# Optimal unambiguous discrimination of two pure states

## Problem

A qubit is prepared in one of two known pure states, $|a\rangle$ or $|b\rangle$, each with probability $1/2$. Their overlap is $s=|\langle a|b\rangle|$, with $0<s<1$. A single copy is measured, and one of three answers is given: "a", "b" or "?" (inconclusive). The measurement is called *unambiguous* if the answer "a" has zero probability when $|b\rangle$ was prepared and the answer "b" has zero probability when $|a\rangle$ was prepared.

- (a) Bring the two states to a standard form.
- (b) Find the most general unambiguous measurement.
- (c) Find the largest probability of identifying the state, and the measurement that attains it.
- (d) Find what can still be learned after an inconclusive answer.
- (e) Compare with the best unambiguous projective test in the qubit space.
- (f) Compare with the smallest error probability of a measurement that must answer "a" or "b".
- (g) Realise the optimal measurement in a three-level model of a $^{40}\mathrm{Ca}^+$ qubit with a shelving level.
- (h) Evaluate the pulse sequence and the probabilities for one value of the overlap.

## Premises and conventions

**P1. States.** The vectors $|a\rangle$ and $|b\rangle$ are normalised and span the two-dimensional qubit space $\mathcal H$, whose identity operator is $\mathbb 1$. The prior probabilities are equal, and one copy is available.

**P2. Probabilities.** A measurement is described by a positive operator-valued measure (POVM), that is, by operators $E_k$ on $\mathcal H$ with

$$E_k\ge 0,\qquad \sum_k E_k=\mathbb 1 . \tag{1}$$

In the state $|\psi\rangle$ the outcome $k$ has probability $\langle\psi|E_k|\psi\rangle$. The notation $E\ge0$ means that $E$ is Hermitian and that $\langle v|E|v\rangle\ge0$ for every vector $|v\rangle$; such an operator is called positive.

**P3. Change of state.** To each outcome $k$ belong Kraus operators $K_{kj}$ with $\sum_jK_{kj}^\dagger K_{kj}=E_k$. When the outcome $k$ occurs, the density matrix $\rho$ becomes $\sum_jK_{kj}\,\rho\,K_{kj}^\dagger$, divided by the probability of that outcome.

Premise P2 includes procedures that use further levels or an auxiliary system. Adding empty levels or an auxiliary system in a fixed pure state, and then applying a unitary operator, defines a map $V$ from $\mathcal H$ into a larger space with $V^\dagger V=\mathbb 1$. A readout with orthogonal projectors $\Pi_k$ that sum to the identity of the larger space gives the probabilities $\langle\psi|V^\dagger\Pi_kV|\psi\rangle$, so that

$$E_k=V^\dagger\,\Pi_k\,V . \tag{2}$$

These operators are positive, because $\langle v|E_k|v\rangle$ is the squared norm of $\Pi_kV|v\rangle$, and they sum to $V^\dagger V=\mathbb 1$. A mixed auxiliary state, or a random choice among several procedures, gives a weighted average of POVMs, which again satisfies (1).

If a measurement has more than three outcomes, we add together all the elements that lead to the same answer. The sums are positive and give the same probabilities for the answers. It is therefore sufficient to optimise over three operators $E_a$, $E_b$ and $E_?$.

## Solution

### (a) Standard form of the states

Multiplying $|b\rangle$ by a phase factor changes no probability. We choose that factor so that $\langle a|b\rangle=s$ is real and positive, and we define an angle $\theta$ by

$$s=\cos2\theta,\qquad 0<\theta<\frac{\pi}{4}.$$

The double-angle formulas give

$$\cos^2\theta=\frac{1+s}{2},\qquad \sin^2\theta=\frac{1-s}{2},\qquad \sin2\theta=\sqrt{1-s^2}. \tag{3}$$

The sum and the difference of the two states are orthogonal, since their scalar product is $1-s+s-1=0$. Their squared norms are $2(1+s)$ and $2(1-s)$. Hence

$$|0\rangle=\frac{|a\rangle+|b\rangle}{\sqrt{2(1+s)}},\qquad |1\rangle=\frac{|a\rangle-|b\rangle}{\sqrt{2(1-s)}}$$

form an orthonormal basis of $\mathcal H$. Solving for the states and using (3), we find

$$|a\rangle=\cos\theta\,|0\rangle+\sin\theta\,|1\rangle,\qquad |b\rangle=\cos\theta\,|0\rangle-\sin\theta\,|1\rangle . \tag{4}$$

In two dimensions the unit vector orthogonal to a given vector is fixed up to a phase. We take

$$|a_\perp\rangle=\sin\theta\,|0\rangle-\cos\theta\,|1\rangle,\qquad |b_\perp\rangle=\sin\theta\,|0\rangle+\cos\theta\,|1\rangle . \tag{5}$$

The scalar products needed below follow from (4) and (5):

$$\langle a_\perp|a\rangle=\langle b_\perp|b\rangle=0,\qquad \langle b_\perp|a\rangle=\langle a_\perp|b\rangle=\sqrt{1-s^2}. \tag{6}$$

Matrices of operators on $\mathcal H$ are written in the basis $|0\rangle,|1\rangle$, in that order.

### (b) The most general unambiguous measurement

**Step 1: the conditions for zero error.** By P2, the measurement is unambiguous when

$$\langle b|E_a|b\rangle=0,\qquad \langle a|E_b|a\rangle=0 .$$

A positive operator $E$ has a positive square root, and $\langle v|E|v\rangle$ is the squared norm of $E^{1/2}|v\rangle$. If this expectation value vanishes, then $E^{1/2}|v\rangle=0$, and a second application of $E^{1/2}$ gives $E|v\rangle=0$. The two conditions on numbers are thus equivalent to two conditions on vectors:

$$E_a|b\rangle=0,\qquad E_b|a\rangle=0 . \tag{7}$$

**Step 2: the form of the conclusive elements.** By (7), $|b\rangle$ is an eigenvector of the Hermitian operator $E_a$ with eigenvalue zero. The orthogonal vector $|b_\perp\rangle$ is then the second eigenvector, with some eigenvalue $\lambda_a\ge0$. The same argument applies to $E_b$, and the spectral theorem gives

$$E_a=\lambda_a\,|b_\perp\rangle\langle b_\perp|,\qquad E_b=\lambda_b\,|a_\perp\rangle\langle a_\perp|,\qquad \lambda_a,\lambda_b\ge0 . \tag{8}$$

The answer "a" is therefore reached by excluding $|b\rangle$, and the answer "b" by excluding $|a\rangle$. Completeness fixes the third element, $E_?=\mathbb 1-E_a-E_b$, so the whole measurement depends on two real numbers.

**Step 3: the probabilities.** Let $q_a=\langle a|E_?|a\rangle$ and $q_b=\langle b|E_?|b\rangle$ be the probabilities of the inconclusive answer for the two preparations. Since no wrong answer occurs, the probabilities of a correct identification are $1-q_a$ and $1-q_b$. From (6) and (8),

$$1-q_a=\lambda_a(1-s^2),\qquad 1-q_b=\lambda_b(1-s^2). \tag{9}$$

With equal priors, the mean probability $Q$ of an inconclusive answer and the success probability $P$ are

$$Q=\frac{q_a+q_b}{2},\qquad P=1-Q=\frac{\lambda_a+\lambda_b}{2}\,(1-s^2). \tag{10}$$

**Step 4: positivity of the third element.** It remains to impose $E_?\ge0$. Equation (7) and its adjoint give $\langle a|E_a|b\rangle=0$ and $\langle a|E_b|b\rangle=0$. Therefore

$$\langle a|E_?|b\rangle=\langle a|b\rangle=s . \tag{11}$$

As $s>0$, the operator $E_?$ cannot vanish: two non-orthogonal states cannot be identified without error unless an inconclusive answer is admitted.

Every vector of $\mathcal H$ can be written as $|v\rangle=x|a\rangle+y|b\rangle$ with complex $x$ and $y$. Using (11),

$$\langle v|E_?|v\rangle=\begin{pmatrix}x^*&y^*\end{pmatrix}\begin{pmatrix}q_a&s\\ s&q_b\end{pmatrix}\begin{pmatrix}x\\ y\end{pmatrix}.$$

Thus $E_?$ is positive if and only if the matrix in this expression is positive. The sum of its two eigenvalues is the trace $q_a+q_b$, and their product is the determinant $q_aq_b-s^2$. Both eigenvalues are non-negative if and only if the trace and the determinant are non-negative, which is equivalent to

$$q_a>0,\qquad q_b>0,\qquad q_a\,q_b\ge s^2 . \tag{12}$$

**Answer to (b).** The unambiguous measurements are the POVMs of the form (8) whose weights, converted to $q_a$ and $q_b$ by (9), satisfy (12).

### (c) The optimum

**Step 1: a bound.** Maximising $P$ means minimising $Q$. Completing the square in (10) gives the identity

$$Q-s=\frac12\left(\sqrt{q_a}-\sqrt{q_b}\right)^2+\left(\sqrt{q_aq_b}-s\right). \tag{13}$$

The first term on the right is a square, and the second is non-negative by (12). Every unambiguous measurement therefore has $Q\ge s$, that is, $P\le1-s$.

**Step 2: the case of equality.** The bound is reached if and only if both terms in (13) vanish. The first vanishes for $q_a=q_b$, and the second then requires $q_a=q_b=s$. These values satisfy (12). Inserting them in (9) gives

$$\lambda_a=\lambda_b=\frac{1-s}{1-s^2}=\frac{1}{1+s}.$$

The weights are positive, so the bound is attained by a permitted measurement. Because the conditions for equality fix both weights, the optimal three-element POVM is unique.

**Answer to (c).** The largest probability of identifying the state without error is the Ivanovic–Dieks–Peres value

$$\boxed{P_{\mathrm U}=1-s} \tag{14}$$

and it is attained by

$$\boxed{E_a=\frac{|b_\perp\rangle\langle b_\perp|}{1+s},\qquad E_b=\frac{|a_\perp\rangle\langle a_\perp|}{1+s},\qquad E_?=\mathbb 1-E_a-E_b .} \tag{15}$$

By (2), no use of further levels or auxiliary systems can exceed (14).

**Step 3: verification with matrices.** Introduce the abbreviation

$$t=\tan\theta=\sqrt{\frac{1-s}{1+s}},\qquad 0<t<1 .$$

With $1+s=2\cos^2\theta$ and the vectors (5), the conclusive elements are

$$E_a=\frac12\begin{pmatrix}t^2&t\\ t&1\end{pmatrix},\qquad E_b=\frac12\begin{pmatrix}t^2&-t\\ -t&1\end{pmatrix}.$$

Their sum is diagonal, with entries $t^2$ and $1$. Consequently

$$E_?=(1-t^2)\,|0\rangle\langle0|=\frac{2s}{1+s}\,|0\rangle\langle0| . \tag{16}$$

The eigenvalues of $E_?$ are $2s/(1+s)$ and $0$, so it is positive. A common weight larger than $1/(1+s)$ would make the second eigenvalue negative. For either preparation the inconclusive answer has probability $\cos^2\theta\cdot2s/(1+s)=s$, in agreement with (14).

In the limit $s\to0$, the element $E_?$ vanishes, $E_a$ and $E_b$ become orthogonal projectors, and $P_{\mathrm U}\to1$. In the limit $s\to1$, the two states coincide and $P_{\mathrm U}\to0$.

### (d) The state after an inconclusive answer

The inconclusive answer has the same probability $s$ for both preparations. By Bayes' rule, the probability that $|a\rangle$ was prepared, given this answer, is

$$\frac{s/2}{s/2+s/2}=\frac12 ,$$

which equals the prior probability. The answer itself thus carries no information about the preparation.

To see whether the system still carries any, let $K_j$ be the Kraus operators of the inconclusive outcome in any realisation of (15). By P3 and (16), the squared norms of the vectors $K_j|1\rangle$ sum to $\langle1|E_?|1\rangle=0$. Each of these vectors is therefore zero, and (4) gives

$$K_j|a\rangle=\cos\theta\;K_j|0\rangle=K_j|b\rangle\qquad\text{for every }j .$$

**Answer to (d).** After an inconclusive answer the system is in the same state for both preparations. No later measurement on it can distinguish them, so repeating the test cannot raise the success probability.

### (e) The best projective test in the qubit space

In a projective test on $\mathcal H$, the elements are mutually orthogonal projectors. A sum of such projectors is again a projector, so after the outcomes have been grouped by answer we have $E_a^2=E_a$ and $E_b^2=E_b$. If the test is unambiguous, it also has the form (8). Then $\lambda_a^2=\lambda_a$ and $\lambda_b^2=\lambda_b$, and each weight is $0$ or $1$. There are three cases.

1. Both weights are $0$. The answer is inconclusive in every run, and $P=0$.
2. Both weights are $1$. Equation (9) gives $q_a=q_b=s^2$, so that $q_aq_b=s^4<s^2$. This violates (12), and no such measurement exists.
3. One weight is $1$ and the other is $0$. For $\lambda_a=1$ and $\lambda_b=0$, equation (9) gives $q_a=s^2$ and $q_b=1$, which satisfy (12). The opposite choice exchanges the roles of the two states.

The test in the third case measures in the basis $|b_\perp\rangle,|b\rangle$. The outcome $|b_\perp\rangle$ excludes $|b\rangle$ and so identifies $|a\rangle$. The outcome $|b\rangle$ can arise from either preparation and is inconclusive. Success requires that $|a\rangle$ was prepared, which has probability $1/2$, and that $|b_\perp\rangle$ is then found, which has probability $1-s^2$.

**Answer to (e).** The best unambiguous projective test in the qubit space succeeds with probability

$$\boxed{P_{\mathrm{proj}}=\frac{1-s^2}{2}} \tag{17}$$

and the optimal POVM exceeds it for every $0<s<1$:

$$P_{\mathrm U}-P_{\mathrm{proj}}=\frac{(1-s)^2}{2}>0,\qquad \frac{P_{\mathrm U}}{P_{\mathrm{proj}}}=\frac{2}{1+s}. \tag{18}$$

The difference can be read from (13). The projective test has $q_aq_b=s^2$, so the second term vanishes, while its unequal treatment of the two states makes the first term equal to $(1-s)^2/2$.

Choosing at random among projective tests does not help, because $P$ is linear in the POVM elements and an average cannot exceed its largest member. For example, an equal mixture of the two tests of the third case has $\lambda_a=\lambda_b=1/2$, which is less than the optimal weight $1/(1+s)$.

### (f) The smallest error without an inconclusive answer

Now the measurement must answer "a" or "b", and errors are allowed. Call its elements $F_a$ and $F_b=\mathbb 1-F_a$. Both are positive, so the expectation value of $F_a$ in any normalised state lies between $0$ and $1$. The mean error probability is

$$P_{\mathrm{err}}=\frac12\langle a|F_b|a\rangle+\frac12\langle b|F_a|b\rangle=\frac12-\frac12\operatorname{Tr}(F_a\Delta),$$

where $\Delta=|a\rangle\langle a|-|b\rangle\langle b|$. By (4), the diagonal entries of the two projectors cancel and the off-diagonal entries add:

$$\Delta=\sin2\theta\begin{pmatrix}0&1\\ 1&0\end{pmatrix}=\sqrt{1-s^2}\,\big(|+\rangle\langle+|-|-\rangle\langle-|\big),\qquad |\pm\rangle=\frac{|0\rangle\pm|1\rangle}{\sqrt2}.$$

It follows that

$$\operatorname{Tr}(F_a\Delta)=\sqrt{1-s^2}\,\big(\langle+|F_a|+\rangle-\langle-|F_a|-\rangle\big)\le\sqrt{1-s^2},$$

since the first expectation value is at most $1$ and the second is at least $0$. Equality holds for $F_a=|+\rangle\langle+|$, which makes $F_b=|-\rangle\langle-|$.

**Answer to (f).** The smallest error probability is the Helstrom value

$$\boxed{P_{\mathrm H}=\frac{1-\sqrt{1-s^2}}{2}} \tag{19}$$

and it is attained by the projective measurement in the basis $|+\rangle,|-\rangle$.

To compare the two strategies on the same task, replace each inconclusive answer of (15) by a guess. By (d) the guess is wrong with probability $1/2$, so the mean error probability is $s/2$. Its excess over the minimum is

$$\frac s2-P_{\mathrm H}=\frac{s+\sqrt{1-s^2}-1}{2}>0 ,$$

where the sign follows from $\big(s+\sqrt{1-s^2}\big)^2=1+2s\sqrt{1-s^2}>1$. Together with (18), this orders the probabilities of a correct answer:

$$\frac{1-s^2}{2}\;<\;1-s\;<\;1-\frac s2\;<\;1-P_{\mathrm H}. \tag{20}$$

The Helstrom measurement is right more often than the unambiguous one, but either of its answers can be wrong. The unambiguous measurement is right less often, and each of its conclusive answers is certain.

The two strategies that allow errors are right more often than the two unambiguous ones at every overlap $0<s<1$, as the plot of the four probabilities in (20) against $s$ shows for equal priors. As $s\to0$, three of the curves tend to $1$, while the unambiguous projective test, which identifies only one of the two states, tends to $1/2$. As $s\to1$, the two unambiguous curves merge and fall to zero, and the other two approach $1/2$, the value for a blind guess.

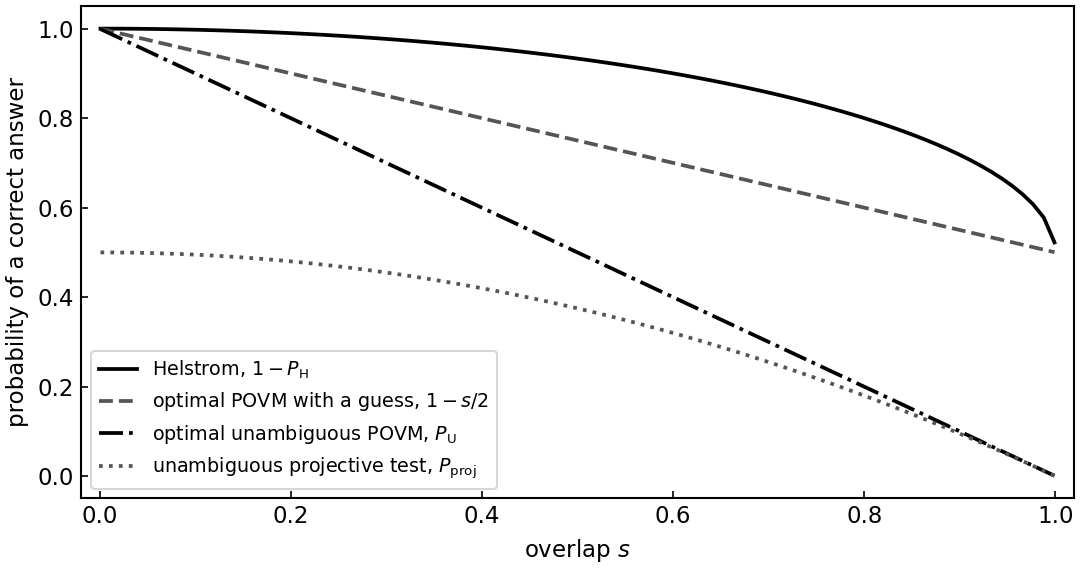

### (g) Realisation with a shelving level

The non-zero eigenvalue of $E_a$ in (15) is $1/(1+s)$, which lies strictly between $0$ and $1$, so $E_a$ is not a projector. A realisation of the form (2) needs three non-zero orthogonal projectors and hence a space of at least three dimensions. We now show that three are sufficient.

**The model.** The $^{40}\mathrm{Ca}^+$ ion is represented by three orthonormal levels: the qubit levels $|0\rangle$ and $|1\rangle$, and a shelving level $|2\rangle$ that is initially empty. The following properties are assumptions of the model.

- There is no decay and no dephasing during the sequence.
- The final readout is a projective measurement that resolves the three levels.
- A resonant pulse couples one pair of levels $j,k$ at a time, with a constant Rabi frequency $\Omega$.

In the interaction picture, the Hamiltonian during a pulse is taken to be

$$H_{jk}=\frac{i\hbar\Omega}{2}\,J_{jk},\qquad J_{jk}=|k\rangle\langle j|-|j\rangle\langle k| .$$

A pulse of duration $T$ has the area $\beta=\Omega T$ and produces the unitary operator $R_{jk}(\beta)=\exp(-iH_{jk}T/\hbar)=\exp(\beta J_{jk}/2)$. A negative area denotes a pulse with the drive phase shifted by $\pi$, which reverses the sign of $H_{jk}$; its duration is $|\beta|/\Omega$. On the two coupled levels $J_{jk}^2$ is minus the identity, so the exponential series separates into a cosine and a sine:

$$\begin{aligned}R_{jk}(\beta)|j\rangle&=\cos\tfrac\beta2\,|j\rangle+\sin\tfrac\beta2\,|k\rangle,\\ R_{jk}(\beta)|k\rangle&=-\sin\tfrac\beta2\,|j\rangle+\cos\tfrac\beta2\,|k\rangle .\end{aligned} \tag{21}$$

The third level is unchanged.

**Step 1: preparation.** By (21), the pulses $R_{01}(2\theta)$ and $R_{01}(-2\theta)$ turn $|0\rangle$ into the states $|a\rangle$ and $|b\rangle$ of (4). The qubit levels therefore coincide with the basis constructed in (a).

**Step 2: partial shelving.** The pulse $R_{02}(\beta)$, with $0\le\beta\le\pi$, moves part of the amplitude that the two states share into the shelving level. Writing $u=\cos\theta\cos(\beta/2)$, we obtain the states

$$u\,|0\rangle\pm\sin\theta\,|1\rangle+\cos\theta\sin\tfrac\beta2\,|2\rangle ,$$

with the upper sign for $|a\rangle$ and the lower sign for $|b\rangle$.

**Step 3: analysis pulse.** The pulse $R_{01}(-\pi/2)$ maps $|0\rangle$ to $(|0\rangle-|1\rangle)/\sqrt2$ and $|1\rangle$ to $(|0\rangle+|1\rangle)/\sqrt2$. With $U=R_{01}(-\pi/2)\,R_{02}(\beta)$, the states before the readout are

$$\begin{aligned}U|a\rangle&=\frac{u+\sin\theta}{\sqrt2}\,|0\rangle-\frac{u-\sin\theta}{\sqrt2}\,|1\rangle+\cos\theta\sin\tfrac\beta2\,|2\rangle,\\ U|b\rangle&=\frac{u-\sin\theta}{\sqrt2}\,|0\rangle-\frac{u+\sin\theta}{\sqrt2}\,|1\rangle+\cos\theta\sin\tfrac\beta2\,|2\rangle .\end{aligned}$$

**Step 4: readout.** Assign the answer "a" to level $|0\rangle$, the answer "b" to level $|1\rangle$ and the answer "?" to level $|2\rangle$. For either preparation, the probabilities of a right, a wrong and an inconclusive answer are

$$P_{\mathrm{right}}=\frac{(u+\sin\theta)^2}{2},\qquad P_{\mathrm{wrong}}=\frac{(u-\sin\theta)^2}{2},\qquad Q=\cos^2\theta\,\sin^2\tfrac\beta2 . \tag{22}$$

Their sum is $u^2+\sin^2\theta+\cos^2\theta\sin^2(\beta/2)=1$, as required.

**Step 5: choice of the pulse area.** The wrong answer disappears if and only if $u=\sin\theta$. This fixes the area $\beta_{\mathrm U}$ of the shelving pulse:

$$\cos\frac{\beta_{\mathrm U}}{2}=\tan\theta=\sqrt{\frac{1-s}{1+s}} . \tag{23}$$

A solution exists because $0<\tan\theta<1$. For this area, (3) gives $\sqrt2\sin\theta=\sqrt{1-s}$, and the shelved amplitude is $\cos\theta\sqrt{1-t^2}=\sqrt s$. Hence

$$U|a\rangle=\sqrt{1-s}\,|0\rangle+\sqrt s\,|2\rangle,\qquad U|b\rangle=-\sqrt{1-s}\,|1\rangle+\sqrt s\,|2\rangle . \tag{24}$$

The scalar product of these vectors is still $s$, as unitarity demands. It now resides entirely in the shelving level, and the parts left in the qubit space are orthogonal. An inconclusive answer leaves the ion in $|2\rangle$ for both preparations, in agreement with (d).

**Step 6: identification of the POVM.** The map $V$ of (2) is $U$ restricted to the qubit space. Its columns are $U|0\rangle$ and $U|1\rangle$:

$$V=\begin{pmatrix}t/\sqrt2&1/\sqrt2\\ -t/\sqrt2&1/\sqrt2\\ \sqrt{1-t^2}&0\end{pmatrix}.$$

By (3) and (5), its three rows are $\langle b_\perp|/\sqrt{1+s}$, $-\langle a_\perp|/\sqrt{1+s}$ and $\sqrt{2s/(1+s)}\,\langle0|$. The operators $V^\dagger|k\rangle\langle k|V$ for $k=0,1,2$ are therefore $E_a$, $E_b$ and $E_?$ of (15) and (16). Two pulses and a readout realise the optimal POVM.

**The two comparison measurements.** If the shelving pulse is omitted, then $\beta=0$ and $u=\cos\theta$. Equation (22) gives $Q=0$ and $P_{\mathrm{wrong}}=(1-\sin2\theta)/2$, which is the Helstrom error (19).

If both pulses are replaced by the single pulse $R_{01}(2\theta)$, then $|b\rangle$ goes to $|0\rangle$ and $|a\rangle$ goes to $s|0\rangle+\sqrt{1-s^2}\,|1\rangle$. Finding the ion in $|1\rangle$ then identifies $|a\rangle$, and this is the projective test (17).

### (h) Numerical illustration

Take the overlap $s$ = 0.6 and an assumed Rabi frequency $\Omega/2\pi$ = 100 kHz on both transitions. The results below are those of the three-level model of (g), under premises P1 to P3.

**States and POVM.** The angle $\theta=\tfrac12\arccos s$ is 26.57°, and $t=\tan\theta$ is 0.500. The two conclusive elements have the weight $1/(1+s)$ = 0.625. The non-zero eigenvalue of the inconclusive element is $2s/(1+s)$ = 0.750; by (23) this is also the fraction $\sin^2(\beta_{\mathrm U}/2)$ of the population of $|0\rangle$ that the shelving pulse transfers.

**Pulses.** The area of the shelving pulse follows from (23), and each duration is the magnitude of the area divided by $\Omega$.

| Pulse | Magnitude of the area (degrees) | Duration (µs) |
|---|---|---|
| Preparation, $R_{01}(\pm2\theta)$ | 53.1 | 1.48 |
| Shelving, $R_{02}(\beta_{\mathrm U})$ | 120.0 | 3.33 |
| Analysis, $R_{01}(-\pi/2)$ | 90.0 | 2.50 |

The shelving and analysis pulses together last 5.83 µs. After them, by (24), the ion has an amplitude of magnitude 0.632 in the qubit level that names its preparation and an amplitude of 0.775 in the shelving level.

**Probabilities.** Equations (14), (17) and (19), averaged over the two preparations, give the following values.

| Measurement | Right | Wrong | Inconclusive |
|---|---|---|---|
| Unambiguous projective test | 0.320 | 0 | 0.680 |
| Optimal unambiguous POVM | 0.400 | 0 | 0.600 |
| Optimal POVM with a guess after "?" | 0.700 | 0.300 | 0 |
| Helstrom measurement | 0.900 | 0.100 | 0 |

The probability of a right answer increases down the table, as (20) requires. The Helstrom measurement answers in every run and errs with probability 0.100. Among the measurements that make no error, use of the shelving level raises the success probability from 0.320 to the maximum $1-s$ = 0.400, a gain by the factor $2/(1+s)$ = 1.25.